NOISE THRESHOLD OF RESTORING MAJORITY LOGIC
Worked problem: multiplexed near-threshold CMOS

PROBLEM

Model system: CMOS majority gates with an assumed transistor threshold voltage of 0.40 V, run at a supply V near that value.

Bundle
• One bit is carried by 3ⁿ wires. Each wire is wrong with probability p₀ = 0.25, independently of the others.
• Each layer splits the bundle into disjoint triples, with one three-input majority gate per triple. After n layers one wire is left.

Gate noise
• The output node sits at its intended level, 0 or V, plus Gaussian noise of zero mean and assumed rms value σ = 0.15 V.
• An ideal latch compares the node once with V/2 and passes the resulting logic level on.
• The noise is independent from gate to gate and independent of the wire errors.

Supplies: V = 0.50 V (high) and V = 0.28 V (low).

Convention: pₙ is the probability that a wire is wrong after n layers. The bit survives repeated restoration if pₙ tends to a limit below 1/2 as n → ∞, the initial bundle being 3ⁿ wires wide for each n.

Find
(a) the output-flip probability e at each supply;
(b) the law for pₙ, the noise threshold for e and the limiting error p*;
(c) the supply above which the bit survives;
(d) at the high supply, the smallest n that gives pₙ < 0.065, with the wires and gates needed;
(e) the error after the same number of layers at the low supply.

SOLUTION

(a) Flip probability

Intended level 0: the latch errs if the noise exceeds +V/2.
Intended level V: it errs if the noise lies below −V/2.
The Gaussian is symmetric, so both cases have the same probability:

e = ∫ from V/2 to ∞ of exp(−x²/2σ²) / (σ√(2π)) dx

Substitute u = x/(σ√2):

e = ½ erfc[ V / (2√2 σ) ]

The argument is volt over volt, a pure number.

High: V/(2√2 σ) = 0.50 V / (2√2 × 0.15 V) = 1.18, so e = 0.0478.
Low: V/(2√2 σ) = 0.28 V / (2√2 × 0.15 V) = 0.660, so e = 0.175.

For V > 0 the argument is positive, hence e < 1/2.

(b) Recursion, threshold, limit

Step 1: noiseless majority. It is wrong if two or three inputs are wrong. The triples are disjoint, so the three inputs are independent at every layer:

m(p) = 3p²(1 − p) + p³ = 3p² − 2p³

Step 2: output flip. The output is wrong if the majority is right and flips, or is wrong and does not flip:

p′ = e(1 − m) + (1 − e)m = e + (1 − 2e)(3p² − 2p³)

Step 3: bias. Put s = 1 − 2p, so s = 1 means no error and s = 0 means no information. With p = (1 − s)/2,

1 − 2m = (3s − s³)/2
s′ = 1 − 2p′ = (1 − 2e)(1 − 2m) = (1 − 2e)(3s − s³)/2

Step 4: change per layer. Subtract s:

s′ − s = ½(1 − 2e) s (A − s²)
A = 3 − 2/(1 − 2e) = (1 − 6e)/(1 − 2e)

Take 0 ≤ e < 1/2 and p₀ < 1/2, so 0 < s₀ ≤ 1.

Case e < 1/6. Here A > 0, and s* = √A is a fixed point.
• s′ rises with s on 0 ≤ s ≤ 1, since ds′/ds = (3/2)(1 − 2e)(1 − s²) ≥ 0. An iterate therefore cannot cross s*.
• Below s* the bias grows; above s* it shrinks.
• The sequence is monotonic and bounded, so it converges. Its limit is a fixed point, and the one it can reach from s₀ > 0 is s*.

Case e ≥ 1/6. Here A ≤ 0, so s′ < s for every s > 0. The bias falls monotonically, and its limit is the one fixed point left, s = 0. Then pₙ → 1/2 and the bit is lost.

Result:

the bit survives if and only if e < 1/6
p* = ½ { 1 − √[(1 − 6e)/(1 − 2e)] }

High supply: e = 0.0478 < 1/6. The bit survives, with

p* = ½ { 1 − √[0.713 / 0.904] } = 0.0560

Low supply: e = 0.175 > 1/6. The bit is lost.

Speed near p*: dp′/dp = 6(1 − 2e) p(1 − p). At the fixed point p*(1 − p*) = (1 − A)/4 = e/(1 − 2e), so the slope is 6e. To first order, each layer multiplies the distance from p* by 6e, which is 0.287 at the high supply.

(c) Critical supply

e falls as V rises. Set e = 1/6:

erfc(x_c) = 1/3, so x_c = 0.6841
V_c = 2√2 σ x_c = 2√2 × 0.15 V × 0.6841 = 0.290 V

The bit survives for V > V_c. The high supply lies above V_c and the low supply below it. V_c is proportional to the assumed σ, so its value belongs to this model.

Which supply does a given limiting error p* require? The curve shows this supply for σ = 0.15 V: it falls as the tolerated error grows and levels off at V_c as p* approaches 1/2. It crosses the high supply at p* = 0.0560.

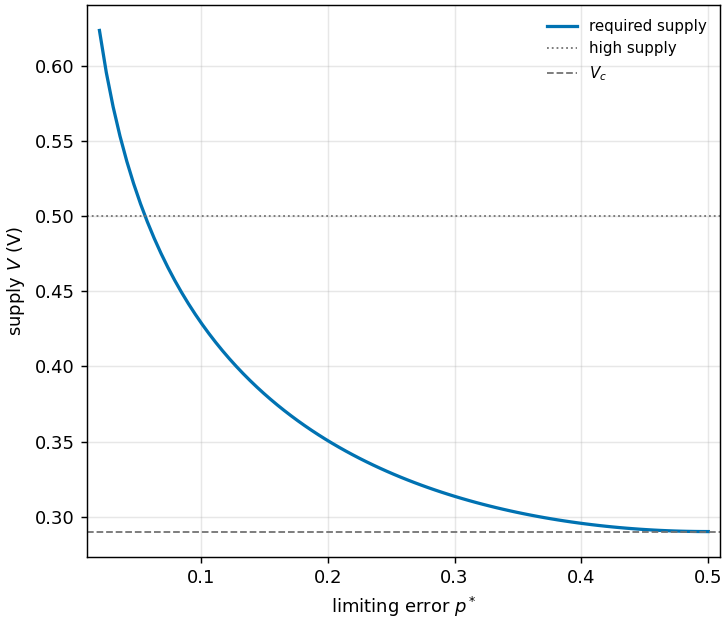

(d) Layers at the high supply

Insert e = 0.0478 in the recursion and start from p₀ = 0.25:

p₁ = 0.0478 + 0.904 × (3 × 0.25² − 2 × 0.25³) = 0.189
p₂ = 0.133
p₃ = 0.0913
p₄ = 0.0690
p₅ = 0.0601

Since p₀ > p*, the error falls monotonically. p₄ is above 0.065 and p₅ is below it, so n = 5.

Wires: 3⁵ = 243
Gates: 3⁴ + 3³ + 3² + 3 + 1 = (3⁵ − 1)/2 = 121

More layers lower the error further, but never below p* = 0.0560. A target below p* needs a smaller e, which at fixed σ means a higher supply.

(e) Same stack at the low supply

With e = 0.175 and the same p₀:

p₁ = 0.277
p₂ = 0.297
p₃ = 0.313
p₄ = 0.326
p₅ = 0.338

The error exceeds p₀ after the first layer and grows with each further one. Here every added layer removes information, in line with e > 1/6.

ANSWERS

(a) e = 0.0478 at 0.50 V; e = 0.175 at 0.28 V
(b) p′ = e + (1 − 2e)(3p² − 2p³); survival for e < 1/6; p* = 0.0560 at 0.50 V
(c) V_c = 0.290 V
(d) n = 5, with 243 wires and 121 gates; p₅ = 0.0601
(e) p₅ = 0.338, above the initial 0.25